# Minimum error for two coherent states, from overlap to on-off keying

A receiver decides one bit from one light pulse. The premises for the whole page are:

- Each pulse occupies one mode and is in a pure coherent state $|\alpha\rangle$ when it reaches the receiver.
- The two bit values are equally probable, and each pulse is decided by itself.
- Detectors have unit efficiency and no dark counts. Local oscillators have a known phase and add no noise of their own.

Conventions: $\hat a$ is the annihilation operator with $[\hat a,\hat a^\dagger]=1$, $|n\rangle$ are the photon-number states, and

$$|\alpha\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^{\infty}\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle .$$

The letter $N$ denotes the mean photon number per bit, averaged over both bit values. $P$ denotes the probability of a wrong decision.

## Problem 1: How distinct are two coherent states?

Find the squared overlap of $|\alpha\rangle$ and $|\beta\rangle$, and the probability that an ideal counter registers no photon from $|\alpha\rangle$.

**Solution.** The number states are orthonormal, so

$$\langle\alpha|\beta\rangle=e^{-(|\alpha|^2+|\beta|^2)/2}\sum_{n=0}^\infty\frac{(\alpha^*\beta)^n}{n!}=\exp\!\left(-\tfrac12|\alpha|^2-\tfrac12|\beta|^2+\alpha^*\beta\right).$$

Multiplying by the complex conjugate gives

$$|\langle\alpha|\beta\rangle|^2=\exp\!\left(-|\alpha|^2-|\beta|^2+\alpha^*\beta+\alpha\beta^*\right)=e^{-|\alpha-\beta|^2}.$$

The overlap depends on the distance between the amplitudes and is nonzero at every finite distance.

The photon count of $|\alpha\rangle$ has probabilities $e^{-|\alpha|^2}|\alpha|^{2n}/n!$. This is a Poisson distribution with mean $|\alpha|^2$, and the probability of no count is $e^{-|\alpha|^2}$.

## Problem 2: What is the smallest error any receiver can reach?

Let the bit values 0 and 1 be carried by pure states $|\psi_0\rangle$ and $|\psi_1\rangle$ with $s=|\langle\psi_0|\psi_1\rangle|<1$. Minimise $P$ over all quantum measurements.

**Solution.** Any measurement followed by a decision rule is described by an operator $\Pi$ with $0\le\Pi\le 1$. The probability of deciding "1" in a state $\rho$ is $\mathrm{Tr}(\Pi\rho)$. With $\rho_k=|\psi_k\rangle\langle\psi_k|$ the error is

$$P=\tfrac12\,\mathrm{Tr}[(1-\Pi)\rho_1]+\tfrac12\,\mathrm{Tr}[\Pi\rho_0]=\tfrac12-\tfrac12\,\mathrm{Tr}(\Pi\Gamma),\qquad \Gamma=\rho_1-\rho_0 .$$

The task is to maximise $\mathrm{Tr}(\Pi\Gamma)$. The operator $\Gamma$ vanishes outside the plane spanned by the two states. Within it, $\mathrm{Tr}\,\Gamma=0$, so the two eigenvalues are $+\lambda$ and $-\lambda$. Their size follows from

$$2\lambda^2=\mathrm{Tr}\,\Gamma^2=1+1-2s^2,\qquad \lambda=\sqrt{1-s^2}.$$

Let $|+\rangle$ and $|-\rangle$ be the corresponding normalised eigenvectors. Then

$$\mathrm{Tr}(\Pi\Gamma)=\lambda\left(\langle+|\Pi|+\rangle-\langle-|\Pi|-\rangle\right)\le\lambda ,$$

because both expectation values lie between 0 and 1. The choice $\Pi=|+\rangle\langle+|$ reaches the limit. The minimum error, the Helstrom bound for equal priors, is therefore

$$P_{\min}=\tfrac12\left(1-\sqrt{1-s^2}\right).$$

Equality requires $\langle+|(1-\Pi)|+\rangle=0$. Since $1-\Pi\ge0$, this implies $\Pi|+\rangle=|+\rangle$. Problem 4 uses this condition.

## Problem 3: What does the bound give for antipodal amplitudes?

The bits are sent as $|{+a}\rangle$ and $|{-a}\rangle$, with $a>0$. Express the bound through $N$, invert it, and enclose it between two exponentials.

**Solution.** Both pulses have mean photon number $a^2$, so $N=a^2$. The amplitudes are $2a$ apart, and Problem 1 gives $s^2=e^{-4N}$. Hence

$$P_{\mathrm H}=\tfrac12\left[1-\sqrt{1-e^{-4N}}\right].$$

To invert, write $1-2P_{\mathrm H}=\sqrt{1-e^{-4N}}$ and square:

$$4P_{\mathrm H}(1-P_{\mathrm H})=e^{-4N},\qquad N=-\tfrac14\ln\left[4P_{\mathrm H}(1-P_{\mathrm H})\right].$$

For $N>0$ the error lies between 0 and $\tfrac12$, so $1-P_{\mathrm H}$ lies between $\tfrac12$ and 1. Dividing the first relation by $4(1-P_{\mathrm H})$ yields

$$\tfrac14e^{-4N}<P_{\mathrm H}<\tfrac12e^{-4N}.$$

As $N\to\infty$, $P_{\mathrm H}\to0$, and the ratio of $P_{\mathrm H}$ to the lower exponential tends to 1.

## Problem 4: How close does homodyne detection come?

An ideal homodyne receiver measures the quadrature $\hat x=(\hat a+\hat a^\dagger)/2$. Find its error for $|{\pm a}\rangle$ and show that it lies strictly above the bound.

**Solution.** With $\hat p=(\hat a-\hat a^\dagger)/(2i)$, the operators obey $[\hat x,\hat p]=i/2$ and $\hat a=\hat x+i\hat p$. In the $x$ representation $\hat p=-\tfrac i2\,d/dx$. The equation $\hat a|\alpha\rangle=\alpha|\alpha\rangle$ for real $\alpha$ becomes

$$x\psi+\tfrac12\psi'=\alpha\psi,\qquad \psi_\alpha(x)=\left(\tfrac2\pi\right)^{1/4}e^{-(x-\alpha)^2}.$$

The outcome $x$ thus has the density $\sqrt{2/\pi}\,e^{-2(x-\alpha)^2}$, with mean $\alpha$ and variance $\tfrac14$.

For equal priors, the smallest error from this outcome is reached by choosing the likelier state. The logarithm of the likelihood ratio of $+a$ to $-a$ is

$$-2(x-a)^2+2(x+a)^2=8ax ,$$

so the decision follows the sign of $x$. Both bit values have the same error probability:

$$P_{\mathrm{hom}}=\int_{-\infty}^{0}\sqrt{\tfrac2\pi}\;e^{-2(x-a)^2}dx=\tfrac12\,\mathrm{erfc}\!\left(\sqrt2\,a\right)=\tfrac12\,\mathrm{erfc}\!\left(\sqrt{2N}\right).$$

Let $\Pi$ be the projector onto $x>0$, the decision for $+a$. Reaching the bound would require $\Pi|+\rangle=|+\rangle$, so the wave function of $|+\rangle$ would have to vanish for all $x<0$. But $|+\rangle$ is a combination of the two signal states, with a wave function proportional to

$$e^{-x^2}\left(c_1e^{2ax}+c_2e^{-2ax}\right).$$

With $c_1,c_2$ not both zero, this vanishes at one value of $x$ at most. Therefore $P_{\mathrm{hom}}>P_{\mathrm H}$ for every $N>0$.

## Problem 5: What does nulling one of the states achieve?

A Kennedy receiver adds the amplitude $+a$ to the incoming field and then counts photons. Find its error, compare it with the bound, and determine where it beats homodyne detection.

**Solution.** The shift turns $|{-a}\rangle$ into the vacuum and $|{+a}\rangle$ into $|2a\rangle$. A count proves that $+a$ was sent. No count is more probable for the vacuum, so the receiver then decides $-a$. An error occurs when $+a$ was sent and $|2a\rangle$ gives no count:

$$P_{\mathrm K}=\tfrac12e^{-4N}.$$

Problem 3 shows $P_{\mathrm H}<P_{\mathrm K}$. Its relation between $P_{\mathrm H}$ and $N$ also gives the ratio

$$\frac{P_{\mathrm K}}{P_{\mathrm H}}=2(1-P_{\mathrm H})\;\longrightarrow\;2\qquad(N\to\infty).$$

For the comparison with homodyne detection, set $y=\sqrt{2N}$ and

$$D(y)=2(P_{\mathrm K}-P_{\mathrm{hom}})=e^{-2y^2}-\mathrm{erfc}(y),$$

$$D'(y)=4e^{-y^2}\left(\frac{1}{2\sqrt\pi}-y\,e^{-y^2}\right).$$

The function $y\,e^{-y^2}$ rises from 0 to its maximum $1/\sqrt{2e}$ and then falls back to 0. The maximum exceeds $1/(2\sqrt\pi)$, because $2\pi>e$. Hence $D$ rises, falls, and rises again.

Since $D(0)=0$ and $D\to0$ at large $y$, the first rise lies above zero and the last one below. There is one crossing, in the falling part. Solving $D(y)=0$ numerically puts it at $N=$ 0.384. Homodyne detection has the smaller error below this photon number, and nulling has the smaller error above it.

The homodyne and Kennedy curves change order at the marked photon number, and both stay above the Helstrom bound. The plot shows the three error probabilities for the antipodal pair with equal priors, on a logarithmic scale against $N$. Towards its right edge the Kennedy curve runs parallel to the bound at nearly twice the error, while the homodyne curve falls further and further behind.

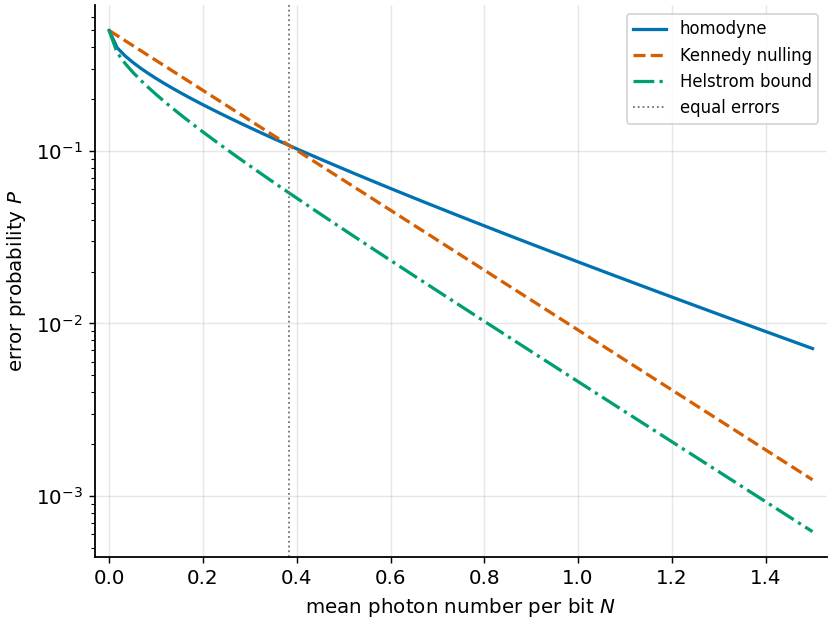

## Problem 6: How many photons per bit are needed?

Find $N$ for the three antipodal receivers at a target error of 10⁻⁹.

**Solution.** Let $P$ be the target. The bound was inverted in Problem 3. The Kennedy formula gives $N=-\tfrac14\ln(2P)$. For homodyne detection, solve $\mathrm{erfc}(y)=2P$ numerically and use $N=y^2/2$.

| Antipodal receiver | Error | Photons per bit at the target |
|---|---|---|
| Helstrom bound | $\tfrac12[1-\sqrt{1-e^{-4N}}]$ | 4.83 |
| Kennedy nulling | $\tfrac12e^{-4N}$ | 5.01 |
| Homodyne | $\tfrac12\,\mathrm{erfc}(\sqrt{2N})$ | 8.99 |

The difference between the first two rows is

$$N_{\mathrm K}-N_{\mathrm H}=\tfrac14\ln[2(1-P)],$$

which equals 0.173 photons here. It stays below $\tfrac14\ln2$ for every target $P>0$, so the factor of two in error probability costs less than one fifth of a photon per bit.

## Problem 7: What changes with on-off keying at the same mean photon number?

Now send the vacuum for 0 and $|b\rangle$ for 1, with $b>0$, at the same $N$ as before.

1. Find the minimum error, the homodyne error and the error of direct photon counting.
2. Compare both formats at $N=$ 5 and at the target error of Problem 6.
3. Show that no pair of coherent states at this $N$ has a smaller minimum error than the antipodal pair.
4. Convert the on-off requirement into received power at a vacuum wavelength of 1550 nm and a rate of 10¹⁰ bits per second.

**Solution, part 1.** The energy constraint averages over an empty and a filled pulse:

$$N=\tfrac12(0+b^2),\qquad b=\sqrt{2N}.$$

The "on" pulse carries $2N$ photons on average. The squared distance between the amplitudes is $b^2=2N$, compared with $4N$ in the antipodal case. Problems 1 and 2 give

$$P_{\mathrm H}^{\mathrm{OOK}}=\tfrac12\left[1-\sqrt{1-e^{-2N}}\right].$$

For homodyne detection, the log-likelihood ratio of "on" to "off" is $-2(x-b)^2+2x^2=4b(x-b/2)$. The threshold therefore lies at $b/2$. Each mean is $b/2$ away from it, so $b/2$ replaces $a$ in Problem 4:

$$P_{\mathrm{hom}}^{\mathrm{OOK}}=\tfrac12\,\mathrm{erfc}\!\left(\frac{\sqrt2\,b}{2}\right)=\tfrac12\,\mathrm{erfc}\!\left(\sqrt N\right).$$

For direct counting, one state is already the vacuum and no added field is needed. The error is half the probability that the "on" pulse gives no count:

$$P_{\mathrm{count}}^{\mathrm{OOK}}=\tfrac12e^{-2N}.$$

Each formula is the antipodal one with $N$ replaced by $N/2$, where counting takes the place of nulling and counting.

**Solution, part 2.** At the common value $N=$ 5 the error probabilities are:

| Receiver | Antipodal | On-off |
|---|---|---|
| Helstrom bound | 5.15 × 10⁻¹⁰ | 1.14 × 10⁻⁵ |
| Nulling or direct counting | 1.03 × 10⁻⁹ | 2.27 × 10⁻⁵ |
| Homodyne | 3.87 × 10⁻⁶ | 7.83 × 10⁻⁴ |

At a fixed error, the replacement of $N$ by $N/2$ doubles the required photon number. For the target 10⁻⁹ this gives:

| Receiver | Antipodal, photons per bit | On-off, photons per bit |
|---|---|---|
| Helstrom bound | 4.83 | 9.67 |
| Nulling or direct counting | 5.01 | 10.0 |
| Homodyne | 8.99 | 18.0 |

The factor of two is a penalty of 3.01 dB in mean power, for each receiver type and at every error level below $\tfrac12$. At this target, even the optimum on-off receiver needs more photons per bit than antipodal signalling with homodyne detection.

**Solution, part 3.** For any two amplitudes with $\tfrac12(|\alpha|^2+|\beta|^2)=N$, the parallelogram law states

$$|\alpha-\beta|^2=2|\alpha|^2+2|\beta|^2-|\alpha+\beta|^2=4N-|\alpha+\beta|^2\le4N .$$

The minimum error falls as the distance grows, because the overlap $e^{-|\alpha-\beta|^2}$ falls. The best pair therefore has $\beta=-\alpha$. On-off keying has $|\alpha+\beta|^2=2N$, which removes half of the available squared distance.

**Solution, part 4.** Take every photon to have the energy $hc/\lambda$, and let $R$ be the bit rate. The mean received power is

$$\bar P_{\mathrm{opt}}=N\,\frac{hc}{\lambda}\,R .$$

At the target error, the Helstrom bound for on-off keying corresponds to 1.24 × 10⁻⁸ W, and ideal direct counting to 1.28 × 10⁻⁸ W. During an "on" bit the power averaged over the bit period is twice the respective value, since the "off" bits carry no light.